## Appendix: Energy barrier and damping from the switching statistics of an in-plane junction

### Data and task

A model junction has an in-plane CoFeB free layer on an MgO barrier. Each pulse lasts $t_p=$ 1 ms at $T=$ 300 K. Before every pulse the layer is reset to the well that the current destabilises, and the state is read without error afterwards. At each of five currents, 1000 pulses are applied and the switched events are counted. The data were made for this exercise and are rounded as readings are.

| $I_i$ (mA) | switched pulses $n_i$ |
|---|---|
| 0.092 | 104 |
| 0.094 | 226 |
| 0.096 | 395 |
| 0.098 | 668 |
| 0.100 | 891 |

Separate readings, also made for the exercise, give the in-plane anisotropy field $B_k=$ 40 ± 1 mT and the out-of-plane field $B_d=$ 1.00 ± 0.02 T. All uncertainties are one standard deviation. The currents are taken as exact.

Two parameters are assumed: an attempt time $\tau_0=$ 1 ns, the same at all currents, and a torque efficiency $\eta=$ 0.6, independent of angle. The tasks are to find

1. the barrier $\Delta_0$ at zero current, in units of $kT$;
2. the critical current $I_{c0}$ at the bottom of the well;
3. the damping constant $\alpha$ and the magnetic moment $\mu$ of the layer;
4. the retention time at zero current;
5. the errors of these quantities.

### Model and conventions

The layer is a single macrospin with unit vector $\mathbf m$ and moment $\mu$. The easy axis is $x$ and the film normal is $z$. Its energy divided by $\mu$ is

$$\varepsilon=\tfrac12B_k(1-m_x^2)+\tfrac12B_d m_z^2 ,\qquad \mathbf B=-\nabla_{\mathbf m}\varepsilon=(B_km_x,\,0,\,-B_dm_z).$$

The starting well surrounds $m_x=+1$. Its bottom has $\varepsilon=0$, and the separatrix through $\mathbf m=\pm\hat{\mathbf y}$ has $\varepsilon=B_k/2$. Hence

$$\Delta_0=\frac{\mu B_k}{2kT},\qquad u=\frac{2\varepsilon}{B_k}\in[0,1],\qquad d=\frac{B_d}{B_k}.$$

With $\gamma>0$, and to first order in damping and torque, the motion without thermal noise is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B-\alpha\gamma\,\mathbf m\times(\mathbf m\times\mathbf B)+\gamma b\,\mathbf m\times(\mathbf m\times\hat{\mathbf x}),\qquad b=\frac{\hbar\eta I}{2e\mu}.$$

Here $e$ is the elementary charge. Positive $I$ drives $\mathbf m$ away from $+\hat{\mathbf x}$. Temperature and escape rate are constant during a pulse.

### Energy balance on one orbit

Since $\dot\varepsilon=-\mathbf B\cdot\dot{\mathbf m}$, the precession term drops out and

$$\dot\varepsilon=-\alpha\gamma|\mathbf m\times\mathbf B|^2+\gamma b\,(\mathbf m\times\mathbf B)\cdot(\mathbf m\times\hat{\mathbf x}).$$

Inserting $\mathbf B$ and eliminating $m_z$ through $u$ gives

$$(\mathbf m\times\mathbf B)\cdot(\mathbf m\times\hat{\mathbf x})=B_k\,u\,m_x,$$

$$|\mathbf m\times\mathbf B|^2=B_k^2\left[(1+d)m_x^2-(1-u)(1+d-u)\right].$$

At fixed energy $u=m_y^2+(1+d)m_z^2$, so the orbit can be written as

$$m_y=\sqrt u\cos\psi,\qquad m_z=\sqrt{\frac{u}{1+d}}\,\sin\psi .$$

The precession equation then yields $\dot\psi=\gamma B_k\sqrt{1+d}\;m_x$. On the orbit

$$m_x^2=q^2(1-m\cos^2\psi),\qquad q^2=\frac{1+d-u}{1+d},\qquad m=\frac{ud}{1+d-u}.$$

Let $W$ and $D$ be the integrals of the two expressions over one period. In $W$ the factor $m_x$ cancels against $\dot\psi$:

$$W=\oint B_k u\,m_x\,dt=\frac{2\pi u}{\gamma\sqrt{1+d}} .$$

In $D$ the integrals of $m_x$ and $1/m_x$ over each quarter of the period in $\psi$ are $qE(m)$ and $K(m)/q$, with complete elliptic integrals of parameter $m$ (the square of the modulus). The four quarters together give

$$D=\frac{4B_k\sqrt{1+d}\;q}{\gamma}\left[E(m)-(1-u)K(m)\right].$$

Torque work balances damping when $bW=\alpha D$. This defines the critical current $I_c(u)$ of the orbit. To remove the quotient of vanishing terms at $u=0$, use

$$F(m)={}_2F_1\!\left(\tfrac12,\tfrac12;2;m\right)=\frac{4}{\pi}\,\frac{E(m)-(1-m)K(m)}{m}.$$

The result is

$$f(u)\equiv\frac{I_c(u)}{I_{c0}}=\sqrt{\frac{1+d}{1+d-u}}\;\frac{d\,F(m)+\frac4\pi(1-u)K(m)}{2+d},$$

$$I_{c0}=\frac{2e\mu\alpha}{\hbar\eta}\left(B_k+\frac{B_d}{2}\right).$$

At the bottom $F=1$ and $K=\pi/2$, so $f(0)=1$. At the separatrix $F=4/\pi$ and $(1-u)K\to0$, so

$$f(1)=\frac4\pi\,\frac{\sqrt{d(1+d)}}{2+d}.$$

For $d\to\infty$ one has $m\to u$ and $f(u)\to F(u)$. All coefficients of the power series of $F$ are positive, so in this limit $I_c$ rises steadily from $I_{c0}$ to $(4/\pi)I_{c0}$. For the given fields $d=$ 25 and $f(1)=$ 1.20; the inversion below keeps this finite $d$.

### From energy balance to the activation exponent

Let $\rho$ be the probability density on the unit sphere. In lowest order of weak damping it is taken as constant on each energy contour. The gradient of $\varepsilon$ along the sphere has magnitude $|\mathbf m\times\mathbf B|$, and a contour element is $dl=\gamma|\mathbf m\times\mathbf B|\,dt$. The outward drift flux through a contour is therefore

$$\rho\oint\frac{\dot\varepsilon}{|\mathbf m\times\mathbf B|}\,dl=\gamma^2\rho\,(bW-\alpha D).$$

Isotropic thermal noise with diffusion constant $D_s$ on the sphere adds the flux

$$-D_s\frac{d\rho}{d\varepsilon}\oint|\mathbf m\times\mathbf B|\,dl=-\gamma D_s D\,\frac{d\rho}{d\varepsilon}.$$

At $b=0$ the density with zero flux must be the Boltzmann density, which fixes $D_s=\alpha\gamma kT/\mu$. The noise is assumed to keep this strength under current. Zero total flux then requires

$$\frac{d\ln\rho}{d\varepsilon}=-\frac{\mu}{kT}\left[1-\frac{I}{I_c(\varepsilon)}\right].$$

The activation exponent is the logarithm of the density ratio between bottom and separatrix:

$$\Delta(I)=\Delta_0\int_0^1\left[1-\frac{I}{I_c(u)}\right]du=\Delta_0\left(1-g\,\frac{I}{I_{c0}}\right),\qquad g=\int_0^1\frac{du}{f(u)} .$$

This integral over the whole well applies while its integrand is positive. Since $F\ge1$, $K>0$ and the square root is at least one, $f(u)\ge d/(2+d)$. The condition $I<I_{c0}\,d/(2+d)$ is thus sufficient, and it is checked below.

For the given fields $g=$ 0.9428. The exponent is linear in current, but its extrapolated zero lies at $I_\times=I_{c0}/g$, above $I_{c0}$.

### Inversion

The escape time is modelled as $\tau=\tau_0e^{\Delta(I)}$. Without return events, the switching probability is $P=1-e^{-t_p/\tau}$. Each measured fraction $P_i=n_i/N$, with $N$ pulses per current, gives one value of the exponent:

$$y_i=\ln\frac{t_p}{\tau_0}-\ln\left[-\ln(1-P_i)\right].$$

The count is binomial, so $P_i$ has variance $P_i(1-P_i)/N$. Differentiating $y_i$ gives, to first order,

$$\sigma_i^2=\frac{P_i}{N(1-P_i)\ln^2(1-P_i)} .$$

| $I_i$ (mA) | $y_i$ | $\sigma_i$ |
|---|---|---|
| 0.092 | 16.024 | 0.098 |
| 0.094 | 15.177 | 0.067 |
| 0.096 | 14.504 | 0.051 |
| 0.098 | 13.718 | 0.041 |
| 0.100 | 13.020 | 0.041 |

The line $y=\Delta_0-\kappa I$ is fitted with weights $w_i=1/\sigma_i^2$. Let $w=\sum_iw_i$, let $\bar I$ and $\bar y$ be the weighted means, and let $S=\sum_iw_i(I_i-\bar I)^2$. Then

$$\kappa=-\frac1S\sum_iw_i(I_i-\bar I)(y_i-\bar y),\qquad \Delta_0=\bar y+\kappa\bar I .$$

The data give $\bar I=$ 0.09743 mA, $\bar y=$ 13.95 and $\kappa=$ 369 mA$^{-1}$. The weighted sum of squared residuals is 1.6, below the three degrees of freedom left by five points and two parameters.

The model parameters follow in sequence:

$$I_{c0}=\frac{g\Delta_0}{\kappa},\qquad \mu=\frac{2kT\Delta_0}{B_k},\qquad \alpha=\frac{\eta\hbar\,g}{4e\,kT\,\kappa\,(1+d/2)} .$$

For the last formula, insert $\mu$ into the expression for $I_{c0}$:

$$I_{c0}=\frac{4e\,kT}{\hbar}\,\frac{\alpha}{\eta}\,\Delta_0\left(1+\frac d2\right).$$

Replacing $I_{c0}/\Delta_0$ by $g/\kappa$ removes the barrier. The damping constant therefore depends on the slope of the switching data and not on their offset.

### How the errors carry through

**Counting errors.** With the weights held fixed, $\bar y$ has variance $1/w$ and $\kappa$ has variance $1/S$. Their covariance is proportional to $\sum_iw_i(I_i-\bar I)=0$. Hence

$$\sigma_{\Delta_0}^2=\frac1w+\frac{\bar I^2}{S} .$$

The two terms are 5.2 × 10⁻⁴ and 0.89. The second is the larger: the error of the barrier comes mainly from extrapolating the slope to zero current.

The current $I$ runs from zero to just above the measured range in the plot of the exponents $y_i$ and their weighted fit, at fixed $T=$ 300 K, $t_p=$ 1 ms and $\tau_0=$ 1 ns. The outer lines lie two standard deviations from the fit, counting errors only. They nearly coincide at the data and spread towards zero current, where the fit reaches $\Delta_0=$ 49.9.

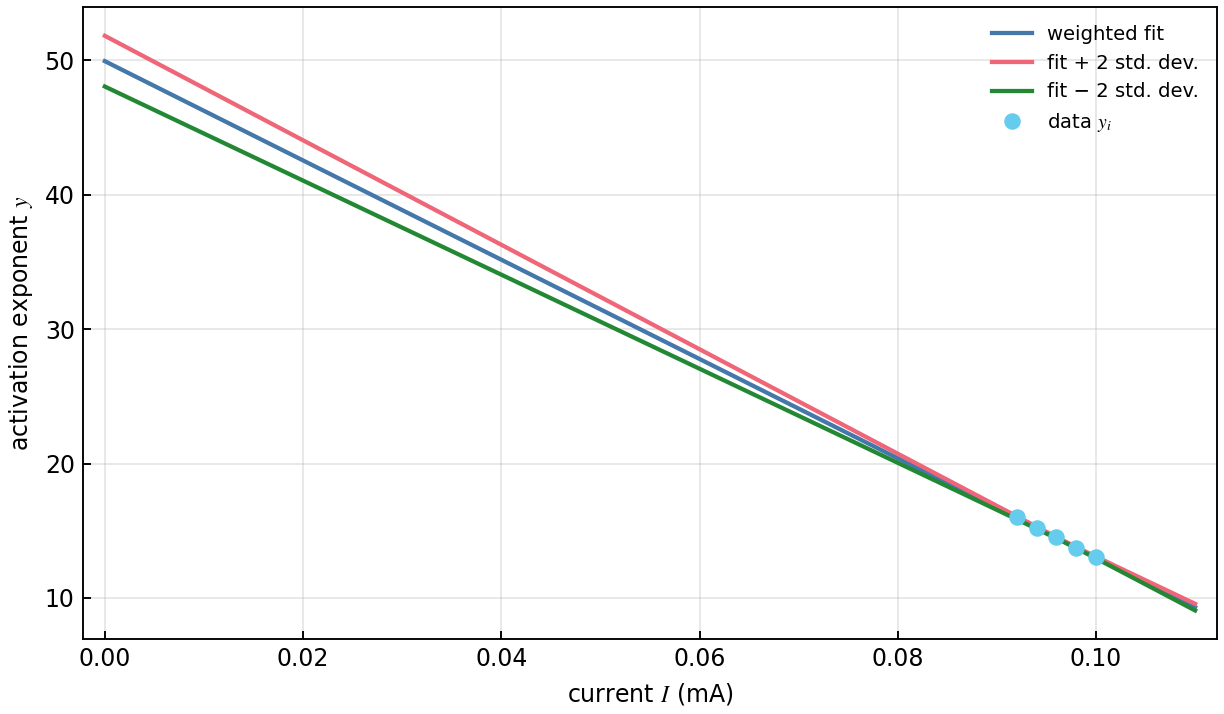

The critical current needs the zero $I_\times=\bar I+\bar y/\kappa$, for which

$$\sigma_{I_\times}^2=\frac{1}{\kappa^2}\left(\frac1w+\frac{\bar y^2}{\kappa^2S}\right).$$

Adding the relative errors of $\Delta_0$ and $\kappa$ as if independent would be wrong, because both contain the same slope error. Their covariance is $\bar I/S$, and the formula for $I_\times$ includes it.

**Field errors.** $B_k$ and $B_d$ have independent errors, so $(\sigma_d/d)^2=(\sigma_{B_k}/B_k)^2+(\sigma_{B_d}/B_d)^2$. The function $g(d)$ is evaluated at $d\pm\sigma_d$, and half the resulting difference is the field contribution. With $h(d)=g(d)/(2+d)$,

$$\left(\frac{\sigma_{I_{c0}}}{I_{c0}}\right)^2=\left(\frac{\sigma_{I_\times}}{I_\times}\right)^2+\left[\frac{g(d+\sigma_d)-g(d-\sigma_d)}{2g(d)}\right]^2,$$

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\frac{1}{\kappa^2S}+\left[\frac{h(d+\sigma_d)-h(d-\sigma_d)}{2h(d)}\right]^2.$$

For $\alpha$ the counting part is 2.6 percent and the field part is 3.0 percent. For the moment, the relative errors of $\Delta_0$ and $B_k$ are independent and add in squares.

**Attempt time.** A change of $\ln\tau_0$ by $\delta$ shifts every $y_i$ by $-\delta$ and leaves $\kappa$ unchanged. Thus

$$\delta\Delta_0=-\delta,\qquad \delta I_{c0}=-\frac{g}{\kappa}\,\delta,\qquad \delta\alpha=0 .$$

If $\tau_0$ were ten times longer, $\Delta_0$ would fall by 2.30 and $I_{c0}$ by 0.00588 mA. These shifts are common to all data points, so more pulses do not reduce them.

**Retention time.** At zero current the model gives $\tau_{\rm ret}=\tau_0e^{\Delta_0}$. The shift of $\Delta_0$ cancels the change of the prefactor, so $\tau_{\rm ret}$ does not depend on the assumed value of $\tau_0$. It does depend on the premise that $\tau_0$ is the same with and without current. The standard deviation of $\ln\tau_{\rm ret}$ is $\sigma_{\Delta_0}$.

**Efficiency.** The inferred $\alpha$ is proportional to $\eta$. The data fix the ratio $\alpha/\eta=$ 0.00751; the separate value of $\alpha$ rests on the assumed efficiency.

### Results

The errors below contain the counting and field contributions, at the assumed $\tau_0$ and $\eta$.

| quantity | inferred value | standard deviation |
|---|---|---|
| $\Delta_0$ | 49.9 | 0.9 |
| $I_{c0}$ (mA) | 0.1275 | 0.0009 |
| $\alpha$ | 0.00451 | 0.00018 |
| $\mu$ (A m²) | 1.03 × 10⁻¹⁷ | 3.2 × 10⁻¹⁹ |

The retention time is 4.9 × 10¹² s, with a one-standard-deviation factor of 2.6 in either direction.

Setting $I_c(u)=I_{c0}$ on all orbits would replace $g$ by one. Both $I_{c0}$ and $\alpha$ would then come out too large by 6.1 percent. The fitted barrier $\Delta_0$ would not change, since $g$ does not enter it.

### Checks on the premises

**Positive integrand.** The largest current is 0.785 of $I_{c0}$, below the sufficient bound $d/(2+d)=$ 0.926. The integral over the whole well therefore applies to all five points.

**Return events.** In the opposite well $m_x$ is negative, so the torque work changes sign and the exponent becomes $\Delta_0+\kappa I$. At the smallest current of the data, where this exponent is lowest, the expected number of returns per pulse is at most 3.5 × 10⁻³¹. This supports the formula for $P$ without return events.

**Weak damping.** At the separatrix, the net energy lost in one orbit, divided by the barrier energy $\mu B_k/2$, is

$$8\alpha\sqrt d\left[1-\frac{I}{I_{c0}f(1)}\right].$$

At the smallest current of the data this fraction is 0.072. Energy thus changes by less than a tenth of the barrier during that orbit, consistent with the expansion in weak damping.